\section*{Iterative local (T) and the leading error of (T0)}

\subsection*{Problem}

Let $|0\rangle$ be a Hartree--Fock determinant of real spin orbitals with Fock matrix $f$. The occupied orbitals $i,j,k,l$ are localised, and the virtual orbitals $a,b,c$ are canonical with energies $\epsilon_a$. Let $\hat U$ be the normal-ordered two-electron part of the Hamiltonian and $\hat T_1$, $\hat T_2$ the converged CCSD singles and doubles operators. For the triply excited determinants $|\mu\rangle$, with $i<j<k$ and $a<b<c$, define
\begin{equation}
W_\mu=\langle\mu|\hat U\hat T_2|0\rangle,\qquad
Z_\mu=\langle\mu|\hat U\hat T_1|0\rangle,\qquad V=W+Z,
\end{equation}
and write $\langle X|Y\rangle=\sum_\mu X_\mu Y_\mu$. In canonical occupied orbitals, marked by a bar, the (T) correction is defined as
\begin{equation}\label{eq:can}
E_{(T)}=-\sum_\mu\frac{\bar V_\mu\bar W_\mu}{\bar D_\mu},\qquad
\bar D_\mu=\epsilon_a+\epsilon_b+\epsilon_c-\epsilon_i-\epsilon_j-\epsilon_k .
\end{equation}
In localised orbitals the antisymmetric triples amplitudes obey, with virtual labels suppressed,
\begin{equation}\label{eq:amp}
W_{ijk}+(\epsilon_a+\epsilon_b+\epsilon_c)\,t_{ijk}
-\sum_l\left(f_{il}t_{ljk}+f_{jl}t_{ilk}+f_{kl}t_{ijl}\right)=0 .
\end{equation}
Let $D$ be diagonal with entries $\epsilon_a+\epsilon_b+\epsilon_c-f_{ii}-f_{jj}-f_{kk}$, and let the symmetric operator $F$ be the sum over $l$ taken with the off-diagonal elements of $f$. Then
\begin{equation}\label{eq:lin}
W+(D-F)\,t=0 .
\end{equation}
Assume $D>0$ and $\rho<1$, where $\rho$ is the largest modulus of an eigenvalue of $K=D^{-1/2}FD^{-1/2}$. This makes $D-F$ positive definite.

Find the (T) energy in localised orbitals and the leading error of (T0), which drops $F$. Show what (T1), here meaning one Jacobi iteration started from (T0), recovers. Evaluate the results for the following model.

\paragraph{Model of the copper dimer.}
Take three doubly occupied orbitals: the 3d orbitals 1 and 3, one on each atom, and the 4s bond orbital 2. Keep one virtual triple, with $a,b$ of spin $\alpha$ and $c$ of spin $\beta$. Label the occupied $\alpha$ pairs $(23),(31),(12)$ by $m=1,2,3$ and the $\beta$ orbital by $k$, so that the nine amplitudes form a matrix $t_{mk}$. For the pair $(23)$, antisymmetry turns the first two terms of the sum in \eqref{eq:amp} into $(f_{22}+f_{33})t_{1k}-f_{12}t_{2k}-f_{13}t_{3k}$, and the other pairs follow cyclically. With $\epsilon=\epsilon_a+\epsilon_b+\epsilon_c$,
\begin{equation}
D_{mk}=\epsilon-\operatorname{tr}f+f_{mm}-f_{kk},\qquad
Ft=t\,f_{\rm off}-f_{\rm off}\,t ,
\end{equation}
where $f$ is now the $3\times3$ spatial matrix and $f_{\rm off}$ its off-diagonal part. All parameters are assumed, so the energies obtained belong to the model and not to the real molecule: $\epsilon=9$ eV and
\begin{equation}
f=\begin{pmatrix}
-13 & 1 & -0.5\\
1 & -7 & 1\\
-0.5 & 1 & -13
\end{pmatrix}\mathrm{eV},
\end{equation}
\begin{equation}
W=\begin{pmatrix}
0.1 & 0.4 & 0.2\\
0.1 & 0.05 & 0.1\\
0.2 & 0.4 & 0.1
\end{pmatrix}\mathrm{eV},\qquad
Z=\begin{pmatrix}
-0.02 & -0.06 & 0.01\\
0.01 & 0.01 & 0.01\\
0.01 & -0.06 & -0.02
\end{pmatrix}\mathrm{eV}.
\end{equation}

\subsection*{A wrong attempt}

\textbf{This attempt is wrong; its results carry a tilde.}

Equation \eqref{eq:lin} is the condition for the minimum of
\begin{equation}
J[t]=2\langle W|t\rangle+\langle t|D-F|t\rangle ,
\end{equation}
reached at $t=-(D-F)^{-1}W$. Take this minimum as the triples energy:
\begin{equation}\label{eq:bad}
\tilde E_{(T)}=\langle W|t\rangle=-\langle W|(D-F)^{-1}|W\rangle
\qquad\text{(wrong)}.
\end{equation}
Dropping $F$ gives $\tilde E_{(T0)}=-\langle W|D^{-1}|W\rangle$, and the term of first order in $F$ is
\begin{equation}
\tilde\delta=-\langle W|D^{-1}FD^{-1}|W\rangle\qquad\text{(wrong)}.
\end{equation}
For the model the attempt answers $\tilde E_{(T)}=-12.107$ meV and $\tilde\delta=-0.334$ meV.

\subsection*{The symptom}

A converged local calculation that discards no amplitudes must reproduce the canonical one. Diagonalising $f$, rotating $W$ and $Z$ into its eigenvectors and evaluating \eqref{eq:can} gives -10.773 meV, against the attempt's -12.107 meV.

Incomplete iteration cannot explain the gap, because \eqref{eq:bad} uses the full inverse. Nor does the gap close when the coupling is removed. With $F=0$ the orbitals are canonical, yet \eqref{eq:bad} still lies 1.280 meV below \eqref{eq:can}. The decisive check is to vary $\hat T_1$ at fixed $\hat T_2$: the definition \eqref{eq:can} changes linearly through $Z$, whereas \eqref{eq:bad} does not change at all.

\subsection*{The faulty line}

The fault is \eqref{eq:bad}, which puts $W$ on both sides of the inverse. The amplitudes and the minimum of $J$ are correct, but that minimum is not the (T) energy. The source of the amplitudes is $W$, while the vector that contracts them to the energy is $V=W+Z$.

Count orders in $\hat U$. The doubles begin at first order and, by Brillouin's theorem, the singles begin at second order. Hence $W$ and $t$ begin at second order and $Z$ at third. The attempt keeps the fourth-order term $\langle W|t\rangle$ and loses the fifth-order singles term $\langle Z|t\rangle$.

\subsection*{Mended derivation}

Localisation is an orthogonal rotation of the occupied orbitals and induces an orthogonal transformation $O$ of the triply excited determinants. The Fock operator, $\hat U$, $\hat T_1$ and $\hat T_2$ are unchanged as operators, so
\begin{equation}
W=O\bar W,\qquad V=O\bar V,\qquad D-F=O\bar DO^{\mathsf T}.
\end{equation}
Substitution in \eqref{eq:can} gives
\begin{equation}\label{eq:good}
\boxed{E_{(T)}=-\langle V|(D-F)^{-1}|W\rangle=\langle W|t\rangle+\langle Z|t\rangle .}
\end{equation}
The Jacobi iteration for \eqref{eq:lin} is
\begin{equation}
t^{(0)}=-D^{-1}W,\qquad t^{(n+1)}=D^{-1}\left(Ft^{(n)}-W\right).
\end{equation}
Each step multiplies the error $t^{(n)}-t$ by $D^{-1}F$. This matrix is similar to $K$, so the iteration converges for $\rho<1$. The starting amplitudes give
\begin{equation}
E_{(T0)}=\langle V|t^{(0)}\rangle=-\langle V|D^{-1}|W\rangle .
\end{equation}
Inserting the identity $(D-F)^{-1}=D^{-1}+D^{-1}F(D-F)^{-1}$ into itself yields
\begin{equation}
(D-F)^{-1}=D^{-1}+D^{-1}FD^{-1}+D^{-1}FD^{-1}F(D-F)^{-1}.
\end{equation}
With \eqref{eq:good}, the error of (T0) separates into a term of first order in $F$, at fixed $D$, $V$ and $W$, and a remainder:
\begin{equation}
\boxed{E_{(T)}-E_{(T0)}=\delta+R,\qquad
\delta=-\langle V|D^{-1}FD^{-1}|W\rangle .}
\end{equation}
The remainder is $R=-\langle V|D^{-1/2}K^2(1-K)^{-1}D^{-1/2}|W\rangle$, and the Cauchy--Schwarz inequality gives
\begin{equation}\label{eq:bound}
|R|\le\frac{\rho^2}{1-\rho}\sqrt{\langle V|D^{-1}|V\rangle\langle W|D^{-1}|W\rangle}.
\end{equation}
One iteration produces $t^{(1)}=-D^{-1}W-D^{-1}FD^{-1}W$, and therefore
\begin{equation}
E_{(T1)}=\langle V|t^{(1)}\rangle=E_{(T0)}+\delta .
\end{equation}
Thus (T1) recovers the whole first-order term and leaves $R$, which begins at second order in $F$.

\subsection*{Size of the error in the dimer model}

Subtracting the correct results from the wrong ones gives
\begin{equation}
\tilde E_{(T)}-E_{(T)}=\langle Z|(D-F)^{-1}|W\rangle,\qquad
\tilde\delta-\delta=\langle Z|D^{-1}FD^{-1}|W\rangle .
\end{equation}
The first difference begins at zeroth order in $F$, so iterating does not remove it. The model energies, in meV, are:

\begin{center}
\begin{tabular}{lrrr}
\hline
 & Wrong, $\langle W|t\rangle$ & Lost, $\langle Z|t\rangle$ & Correct, $\langle V|t\rangle$\\
\hline
(T0) & -11.746 & 1.280 & -10.466\\
(T1) & -12.080 & 1.330 & -10.750\\
Converged (T) & -12.107 & 1.334 & -10.773\\
(T1) minus (T0) & -0.334 & 0.050 & -0.284\\
\hline
\end{tabular}
\end{center}

The correct converged energy agrees with the canonical value. The difference $E_{(T)}-E_{(T0)}$ is -0.306 meV, of which (T1) recovers 92.7\%. The remainder is $R=-0.022$ meV, within the bound of 0.057 meV that \eqref{eq:bound} gives with $\rho=0.071$.

Using $W$ on both sides makes the converged energy too low by 1.334 meV, or 12.4\% of its correct magnitude, and overstates the magnitude of $\delta$ by 17.5\%. The lost singles term is 4.4 times as large as the error of (T0). In this model the fully iterated wrong energy therefore lies farther from $E_{(T)}$ than the correct (T0) energy obtained without any iteration.

The wrong converged curve stays below the correct one at every coupling plotted, and is still 1.280 meV too low at zero coupling, where (T0), (T1) and (T) coincide. The energies are those of the dimer model with $F$ replaced by $\lambda F$ at fixed $D$, $W$ and $Z$, so that $\lambda=1$ gives the values in the table. (T0) does not depend on $\lambda$, while (T1) is the tangent to the correct curve at $\lambda=0$ and misses only the remainder $R$, which begins at order $\lambda^2$.

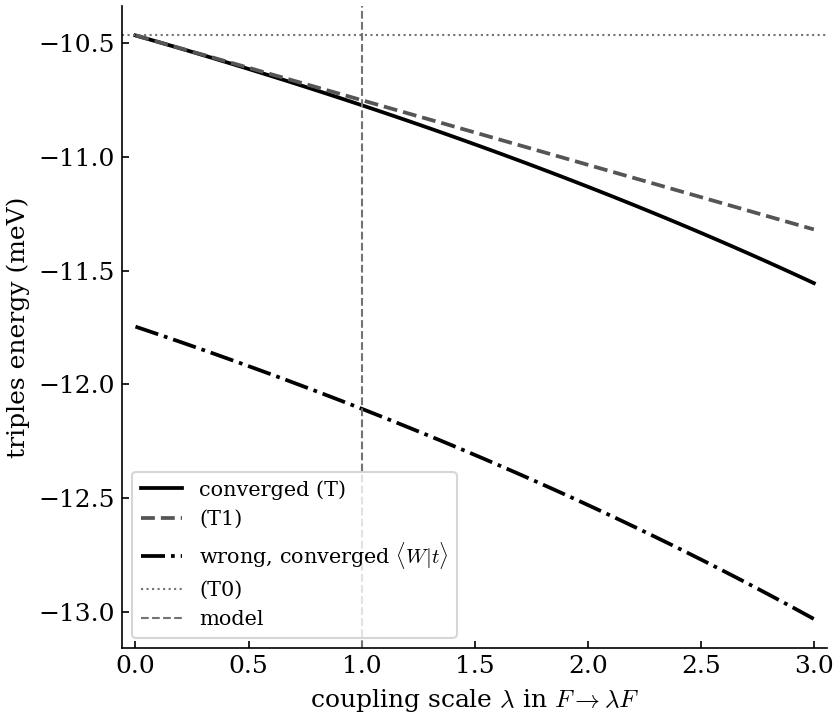

